# Optimum Mg concentration under superlinear compensation

## Premises and conventions

A GaN layer is doped with Mg at fixed growth conditions apart from the Mg supply. The symbols are:

- $N_A>0$: concentration of Mg atoms that act as single acceptors, ionised or not.
- $N_D$: concentration of compensating single donors.
- $\Delta=N_A-N_D$: net acceptor density.
- $\theta=N_D/N_A$: compensation ratio.

The compensation law is a premise:
$$N_D=B\,N_A^{\,m},\qquad m>1,\quad B>0 .$$
Both $m$ and $B$ are constants over the doping range considered. $B$ has the dimension of a concentration to the power $1-m$. For the cubic law, $m=3$, its unit is $\text{cm}^6$.

## Results

**Net acceptor density.** $\Delta$ has a single maximum over $N_A>0$, at
$$N_A^*=(mB)^{-1/(m-1)},\qquad \Delta^*=N_A^*\left(1-\frac1m\right),\qquad \theta^*=\frac1m .\tag{1}$$
With $x=N_A/N_A^*$, the whole curve is
$$\frac{\Delta}{\Delta^*}=\frac{m\,x-x^m}{m-1},\tag{2}$$
and $\Delta$ returns to zero at $x_0=m^{1/(m-1)}$.

**Calibration.** If the compensation ratio is $\theta_r$ at one acceptor concentration $N_r$, then
$$N_A^*=N_r\,(m\theta_r)^{-1/(m-1)} .\tag{3}$$

**Doping window of the cubic law.** For $m=3$ and $0<f<1$, the condition $\Delta\ge f\Delta^*$ holds for $x_-\le x\le x_+$, where
$$x_-=2\sin\frac{\arcsin f}{3},\qquad x_+=2\sin\frac{\pi-\arcsin f}{3}.\tag{4}$$

**Hole density.** When the acceptors are partly ionised, the hole density $p$ peaks at a smaller acceptor concentration, $x_h<1$. Let $K$ be the ionisation constant defined in equation (6), and let $\kappa=\Delta^*/K$. Then
$$x_h^{\,m-1}+\kappa\,x_h^{\,2m-1}=1,\qquad p_h=\Delta^*x_h^{\,m}=(m-1)N_D .\tag{5}$$
At this point the donors amount to the fraction $1/m$ of the *ionised* acceptors, whereas at $N_A^*$ they amount to $1/m$ of *all* acceptors.

## Proof for the net acceptor density

Insert the compensation law into $\Delta$ and differentiate:
$$\Delta=N_A-BN_A^{\,m},\qquad \frac{d\Delta}{dN_A}=1-mB\,N_A^{\,m-1}.$$
Since $m>1$, the power $N_A^{\,m-1}$ rises strictly from zero without bound. The derivative therefore falls strictly from $1$ and changes sign once, where $mB\,N_A^{\,m-1}=1$. Solving for $N_A$ gives $N_A^*$. Because $\Delta$ rises below this point and falls above it, the point is the global maximum.

The stationarity condition also gives the compensation ratio:
$$\theta^*=\frac{B(N_A^*)^m}{N_A^*}=B(N_A^*)^{m-1}=\frac1m .$$
Hence $N_D=N_A^*/m$ at the maximum, and $\Delta^*=N_A^*-N_A^*/m$. This proves (1).

For the reduced curve, write $B=(N_A^*)^{1-m}/m$ and $N_A=xN_A^*$. Then
$$N_D=\frac{N_A^*\,x^m}{m},\qquad \Delta=N_A^*\left(x-\frac{x^m}{m}\right).$$
Division by $\Delta^*=N_A^*(m-1)/m$ gives (2). Its positive zero satisfies $x^{m-1}=m$, which gives $x_0$.

For the calibration, the reading fixes $B=\theta_rN_r^{\,1-m}$. Insertion into $N_A^*=(mB)^{-1/(m-1)}$ gives (3). A reading with $\theta_r<1/m$ thus lies below the optimum, and one with $\theta_r>1/m$ lies above it. The logarithmic derivative of (3) is
$$\frac{d\ln N_A^*}{d\ln\theta_r}=-\frac{1}{m-1},$$
so for the cubic law a small relative error in $\theta_r$ enters $N_A^*$ with the factor $-1/2$.

### Conversion to total Mg

Let each compensating donor contain $s\ge0$ Mg atoms, and let all Mg be in acceptors or in these donors. The total Mg concentration is
$$c_{\rm Mg}=N_A+sN_D .$$
It increases strictly with $N_A$, so maximising $\Delta$ over $c_{\rm Mg}$ selects the same state of the layer. With $N_D=N_A^*/m$ there,
$$c_{\rm Mg}^*=N_A^*\left(1+\frac{s}{m}\right).$$
For donors without Mg, $s=0$ and the total equals $N_A^*$. For donors with one Mg atom each, $s=1$ and the cubic law gives $c_{\rm Mg}^*=N_A^*+N_A^*/3$.

## Proof for the cubic doping window

For $m=3$, equation (2) turns $\Delta=f\Delta^*$ into
$$3x-x^3=2f .$$
Set $x=2\sin\alpha$. The identity $3\sin\alpha-4\sin^3\alpha=\sin3\alpha$ gives
$$3x-x^3=2\left(3\sin\alpha-4\sin^3\alpha\right)=2\sin3\alpha ,$$
so $\sin3\alpha=f$. The choices $3\alpha=\arcsin f$ and $3\alpha=\pi-\arcsin f$ give the two roots in (4).

For $0<f<1$ the first angle $\alpha$ lies between $0$ and $\pi/6$, and the second between $\pi/6$ and $\pi/3$. Therefore $0<x_-<1<x_+<\sqrt3$. The cubic has no $x^2$ term, so its three roots sum to zero and the third root is negative. Since $\Delta$ rises up to $x=1$ and falls afterwards, $\Delta\ge f\Delta^*$ holds between $x_-$ and $x_+$.

## Proof for the hole density

### Additional premises

The layer is uniform and in thermal equilibrium at temperature $T$. Its acceptor and donor concentrations stay as grown. All donors are ionised, and conduction electrons are omitted from the charge balance. The acceptors have one level at energy $E_A>0$ above the valence band edge, independent of $N_A$, with degeneracy factor $g$. The valence band is parabolic with density-of-states mass $m_h$, and the holes obey Boltzmann statistics. Then
$$N_v=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad K=\frac{N_v}{g}\,e^{-E_A/k_BT}.\tag{6}$$
The concentration of ionised acceptors is
$$N_A^-=\frac{N_A}{1+p/K}.$$

### Charge balance

Neutrality requires $p+N_D=N_A^-$. Multiplication by $K+p$ gives $(p+N_D)(K+p)=KN_A$, or
$$p\,(p+N_D)=K(\Delta-p).\tag{7}$$
For $\Delta>0$ the positive root of this quadratic is
$$p=\frac{2\Delta K}{N_D+K+\sqrt{(N_D+K)^2+4\Delta K}} .\tag{8}$$
The left side of (7) is positive, so $0<p<\Delta$. Hence $p$ tends to zero at both ends of the interval $0<x<x_0$, and it has a maximum inside.

### Position of the maximum

Let a prime denote $d/dN_A$. Differentiating (7) with $\Delta'=1-N_D'$ and collecting terms gives
$$(2p+N_D+K)\,p'=K-(K+p)\,N_D' .$$
The factor in front of $p'$ is positive. A stationary point therefore requires
$$N_D'=\frac{K}{K+p}=\frac{N_A^-}{N_A}.$$
The compensation law gives $N_D'=mN_D/N_A=x^{m-1}$. Two consequences follow:

1. Since $p>0$, $x_h^{\,m-1}=K/(K+p)<1$, so $x_h<1$.
2. Since $mN_D/N_A=N_A^-/N_A$, $N_D=N_A^-/m$. Neutrality then gives $p_h=N_A^--N_D=(m-1)N_D$.

With $N_D=N_A^*x^m/m$, the second consequence becomes $p_h=\Delta^*x_h^{\,m}$. Inserting this into $x_h^{\,m-1}(1+p_h/K)=1$ gives the equation for $x_h$ in (5). Its left side rises strictly with $x$, from $0$ at $x=0$ to $1+\kappa$ at $x=1$. It therefore has one positive root, and this root is the maximum already shown to exist.

### Dependence on temperature

At fixed $x$ the left side of the equation in (5) rises with $\kappa$, so its root $x_h$ falls as $\kappa$ grows. By (6), $K$ rises with $T$, so $\kappa$ falls and $x_h$ moves up. In the limit $\kappa\to0$ the equation becomes $x_h^{\,m-1}=1$, and the two optima coincide. In the other direction, both terms of the equation are positive, so $\kappa x_h^{\,2m-1}<1$ and
$$x_h<\kappa^{-1/(2m-1)} .$$

## Illustration: GaN:Mg with a cubic compensation law

Take $m=3$ and an assumed calibration point: the compensation ratio is $\theta_r=$ 0.1 at $N_r=$ 10¹⁹ $\text{cm}^{-3}$. The results below belong to this model of GaN:Mg.

**Net acceptor optimum.** The calibration gives $B=\theta_r/N_r^2=$ 1.00 × 10⁻³⁹ $\text{cm}^6$. From (3) and (1),
$$N_A^*=\frac{N_r}{\sqrt{3\theta_r}},\qquad \Delta^*=\frac23N_A^*,\qquad \theta^*=\frac13 .$$
Numerically, $N_A^*=$ 1.83 × 10¹⁹ $\text{cm}^{-3}$ and $\Delta^*=$ 1.22 × 10¹⁹ $\text{cm}^{-3}$. If each donor contains one Mg atom, the corresponding total Mg concentration is 2.43 × 10¹⁹ $\text{cm}^{-3}$.

**Doping window.** For $f=$ 0.9, equation (4) gives $x_-=$ 0.729 and $x_+=$ 1.25. The net acceptor density thus stays at or above this fraction of its peak for $N_A$ from 1.33 × 10¹⁹ to 2.28 × 10¹⁹ $\text{cm}^{-3}$.

**Hole optimum.** At $T=$ 300 K, take an assumed acceptor energy $E_A=$ 0.2 eV, an assumed degeneracy factor $g=$ 4 and an assumed hole mass of 1.5 free-electron masses. Equation (6) gives $N_v=$ 4.61 × 10¹⁹ $\text{cm}^{-3}$ and $K=$ 5.03 × 10¹⁵ $\text{cm}^{-3}$, so $\kappa=$ 2420. The equation to solve is
$$x_h^2+\kappa x_h^5=1 .$$
Its root is $x_h=$ 0.209. The three states compare as follows, with all concentrations in $\text{cm}^{-3}$ and $p$ from (8):

| State | $N_A$ | $N_D$ | $\Delta$ | $p$ |
|---|---|---|---|---|
| Hole maximum | 3.81 × 10¹⁸ | 5.53 × 10¹⁶ | 3.75 × 10¹⁸ | 1.11 × 10¹⁷ |
| Calibration point | 10¹⁹ | 1.00 × 10¹⁸ | 9.00 × 10¹⁸ | 4.32 × 10¹⁶ |
| Net acceptor maximum | 1.83 × 10¹⁹ | 6.09 × 10¹⁸ | 1.22 × 10¹⁹ | 1.00 × 10¹⁶ |

At the hole maximum $p=2N_D$, as (5) requires for $m=3$. The hole density there is 11.0 times that at the net acceptor maximum.

How much of the peak hole density is left when the layer is doped for the largest net acceptor density instead? The plot shows $\Delta$ and $p$ against $N_A$, each divided by its own maximum, for the cubic law with the calibration above, at $T=$ 300 K with $E_A=$ 0.2 eV, $g=$ 4 and a hole mass of 1.5 free-electron masses. The hole density peaks while $\Delta$ is still rising, and at $N_A^*$ it has dropped to 9.1 % of its peak.

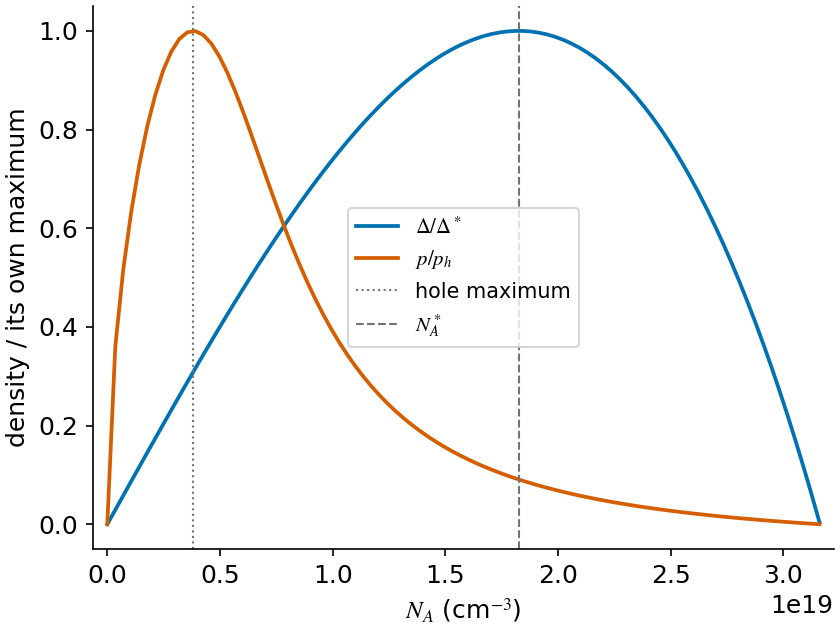

**Check of the premises.** At the hole maximum the Fermi level lies $k_BT\ln(N_v/p_h)$ above the valence band edge, which is 6.03 $k_BT$. This is more than five times $k_BT$, in line with Boltzmann statistics. For the conduction electrons, take the band gap of 3.44 eV (compiled value, Wing 2021) and an assumed electron mass of 0.2 free-electron masses, which sets $N_c$ by the same formula as $N_v$. With $n=N_cN_v\,e^{-E_g/k_BT}/p$, the ratio $n/p$ at the lowest hole density in the table is 1.67 × 10⁻⁵², so omitting electrons from the charge balance is justified in this model.